Critical misfit strain between tetragonal and polar orthorhombic ZrO₂ films

A ZrO₂ film clamped to a substrate cannot choose its in-plane dimensions. Each phase pays an elastic energy set by the distance between the imposed dimensions and its own stress-free ones. The critical misfit strain e* is the imposed strain at which the two phases have equal energy. For phases with equal stress-free strains along both in-plane axes, it is

e* = (e₁ + e₂)/2 + (g₂ − g₁) / [2M(e₂ − e₁)].

Here e₁ and e₂ are the stress-free in-plane strains, g₁ and g₂ the stress-free free energies per volume, and M the biaxial modulus, defined as in-plane stress divided by equal biaxial strain. The derivation below also covers an orthorhombic phase whose two in-plane axes differ.

1. Premises and conventions

Phase 1 is tetragonal with its fourfold axis normal to the film. Phase 2 is polar orthorhombic with two of its crystal axes in the film plane. The following premises hold.

(a) The film consists of a single phase and is uniformly strained. A rigid substrate fixes both in-plane cell lengths at a = aᵣ(1 + e), where aᵣ is a reference length common to both phases. The two directions are perpendicular, and there is no in-plane shear. Tensile strain is positive.

(b) The stress-free in-plane cell lengths of phase i are aᵣ(1 + eᵢ + dᵢ) and aᵣ(1 + eᵢ − dᵢ). Thus eᵢ is the mean stress-free strain and dᵢ is half the difference between the two axes. The fourfold axis gives d₁ = 0. The labels are chosen so that e₂ > e₁.

(c) The top surface is free of traction, the temperature is fixed, and the electric field in the film is zero. Under these conditions the phase with the lower Helmholtz free energy is favoured.

(d) Both phases are elastically isotropic, with the same Lamé constants λ and μ at zero field. Stability requires μ > 0 and 3λ + 2μ > 0.

(e) All strains are small, and the elastic energy is kept to second order in them. All energies refer to the same amount of ZrO₂ and are divided by one common reference volume. The quantity gᵢ is the free energy of phase i in its stress-free state.

2. Elastic strain in each phase

The elastic strain is measured from the stress-free state. To first order it is the imposed strain minus the stress-free strain. With

s = e − eᵢ,

the two in-plane elastic strains of phase i are s − dᵢ and s + dᵢ. Their mean is s.

Let z be the elastic strain normal to the film. Isotropic linear elasticity gives the energy density, without shear strains, as

w = (λ/2)(sum of the three strains)² + μ(sum of their squares).

Out-of-plane shears would add positive quadratic terms, so they vanish at the minimum. Inserting the three strains gives

w = (λ/2)(2s + z)² + μ(2s² + 2dᵢ² + z²).

The cross terms in s and dᵢ have cancelled because (s − dᵢ)² + (s + dᵢ)² = 2s² + 2dᵢ².

3. Relaxation normal to the film

The free surface lets z adjust until the normal stress is zero:

∂w/∂z = λ(2s + z) + 2μz = 0.

Hence

z₀ = −2λs/(λ + 2μ).

The second derivative is λ + 2μ. It equals (3λ + 2μ)/3 + 4μ/3, which is positive by premise (d), so z₀ is the minimum.

To insert z₀, first note that

2s + z₀ = 4μs/(λ + 2μ).

The terms of w that contain z then become

(λ/2)(2s + z₀)² + μz₀² = (8λμ² + 4λ²μ)s²/(λ + 2μ)² = 4λμs²/(λ + 2μ).

Adding the remaining terms 2μs² + 2μdᵢ² gives

w = Ms² + 2μdᵢ², with M = 2μ(3λ + 2μ)/(λ + 2μ).

This M is the biaxial modulus. For equal in-plane strains s, the stress along either axis is

σ = λ(2s + z₀) + 2μs = Ms.

In terms of Young's modulus E = μ(3λ + 2μ)/(λ + μ) and Poisson's ratio ν = λ/[2(λ + μ)], the same quantity is M = E/(1 − ν), and the shear modulus is μ = E/[2(1 + ν)].

The coefficient of s² is M, not M/2. Two in-plane stresses do work during loading, and each contributes Ms²/2. This fixes the factor 2 in the denominator of the final result.

4. Energy of each clamped phase

Adding the stress-free energy gives

fᵢ(e) = Gᵢ + M(e − eᵢ)², with Gᵢ = gᵢ + 2μdᵢ².

Each phase therefore has a parabola centred at its mean stress-free strain. The term 2μdᵢ² is the cost of forcing two unequal axes to the same length. It does not depend on e, so it raises the whole parabola. Exchanging the two orthorhombic in-plane axes changes dᵢ to −dᵢ and leaves fᵢ unchanged, so both in-plane variants have the same energy.

5. Equal energies

The energy difference is

f₂ − f₁ = G₂ − G₁ + M[(e − e₂)² − (e − e₁)²].

The difference of squares factorises:

(e − e₂)² − (e − e₁)² = −(e₂ − e₁)(2e − e₁ − e₂).

Setting f₂ − f₁ = 0 gives

M(e₂ − e₁)(2e* − e₁ − e₂) = G₂ − G₁.

Since M and e₂ − e₁ are positive, division is allowed:

e* = (e₁ + e₂)/2 + (G₂ − G₁) / [2M(e₂ − e₁)].

If d₁ = d₂ = 0, then Gᵢ = gᵢ and the formula stated at the beginning follows.

6. Which phase is favoured

Using e* to rewrite the energy difference gives

f₂ − f₁ = −2M(e₂ − e₁)(e − e*).

The quadratic terms in e have cancelled because both phases have the same M. The difference is a straight line with negative slope, so there is one crossing. Phase 1 is favoured for e < e*, and phase 2, which has the larger mean stress-free strain, is favoured for e > e*.

At the two stress-free mean strains the difference takes the values

at e = e₁: f₂ − f₁ = G₂ − G₁ + M(e₂ − e₁)²,
at e = e₂: f₂ − f₁ = G₂ − G₁ − M(e₂ − e₁)².

The crossing lies between e₁ and e₂ when the first value is positive and the second negative. Both conditions together read

|G₂ − G₁| < M(e₂ − e₁)².

If G₂ exceeds G₁, the crossing moves from the midpoint towards larger strain: phase 2 needs a more favourable substrate to compensate for its higher energy.

7. Numerical illustration: a model ZrO₂ film

The following parameters are assumed for a model film; the results belong to this model.

Reference cell length: aᵣ = 0.51 nm
Tetragonal stress-free strain: e₁ = 0.3 %, with d₁ = 0
Orthorhombic mean stress-free strain: e₂ = 1.5 %
Orthorhombic half-difference: d₂ = 0.5 %
Young's modulus: E = 200 GPa
Poisson's ratio: ν = 0.3
Stress-free energy difference: g₂ − g₁ = 10 J/cm³

Step 1. The moduli are

M = E/(1 − ν) = 286 GPa,
μ = E/[2(1 + ν)] = 76.9 GPa.

Step 2. Forcing the orthorhombic axes to equal length costs 2μd₂² = 3.85 J/cm³. The energy difference that enters the result is therefore

G₂ − G₁ = 13.8 J/cm³.

Step 3. The elastic scale is M(e₂ − e₁)² = 41.1 J/cm³. It exceeds G₂ − G₁, so the crossing lies between the two mean stress-free strains.

Step 4. The midpoint is 0.900 %, and the energy difference shifts the crossing by 0.202 percentage points. The critical misfit strain is

e* = 1.10 %.

The corresponding in-plane cell length is aᵣ(1 + e*) = 0.5156 nm.

Step 5. The energies at e*, both measured from g₁, confirm the crossing:

tetragonal: M(e* − e₁)² = 18.4 J/cm³,
orthorhombic: G₂ − G₁ + M(e* − e₂)² = 18.4 J/cm³.

In this model, a substrate that imposes a cell length below 0.5156 nm favours the tetragonal phase, and one that imposes a larger length favours the polar orthorhombic phase.

The imposed strain e is varied in the plot of the two clamped-phase energies, measured from g₁, with e₁ = 0.3 %, e₂ = 1.5 %, d₂ = 0.5 %, E = 200 GPa, ν = 0.3 and g₂ − g₁ = 10 J/cm³ held fixed. The parabolas have the same curvature, but the orthorhombic minimum lies higher by G₂ − G₁ = 13.8 J/cm³. They cross at e* = 1.10 %, with the tetragonal phase lower to the left and the orthorhombic phase lower to the right.

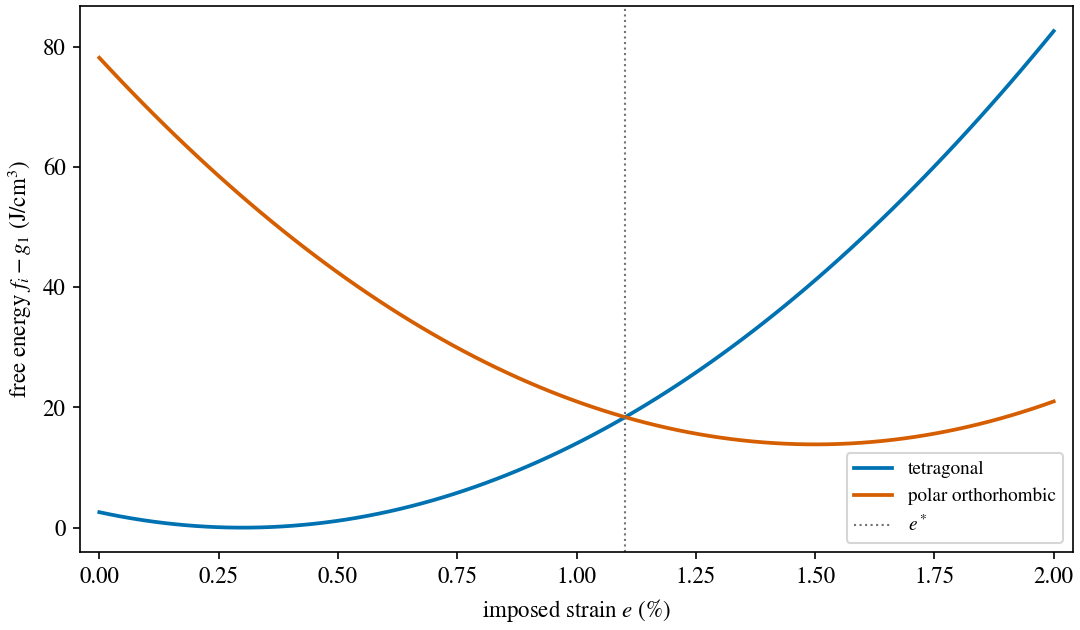

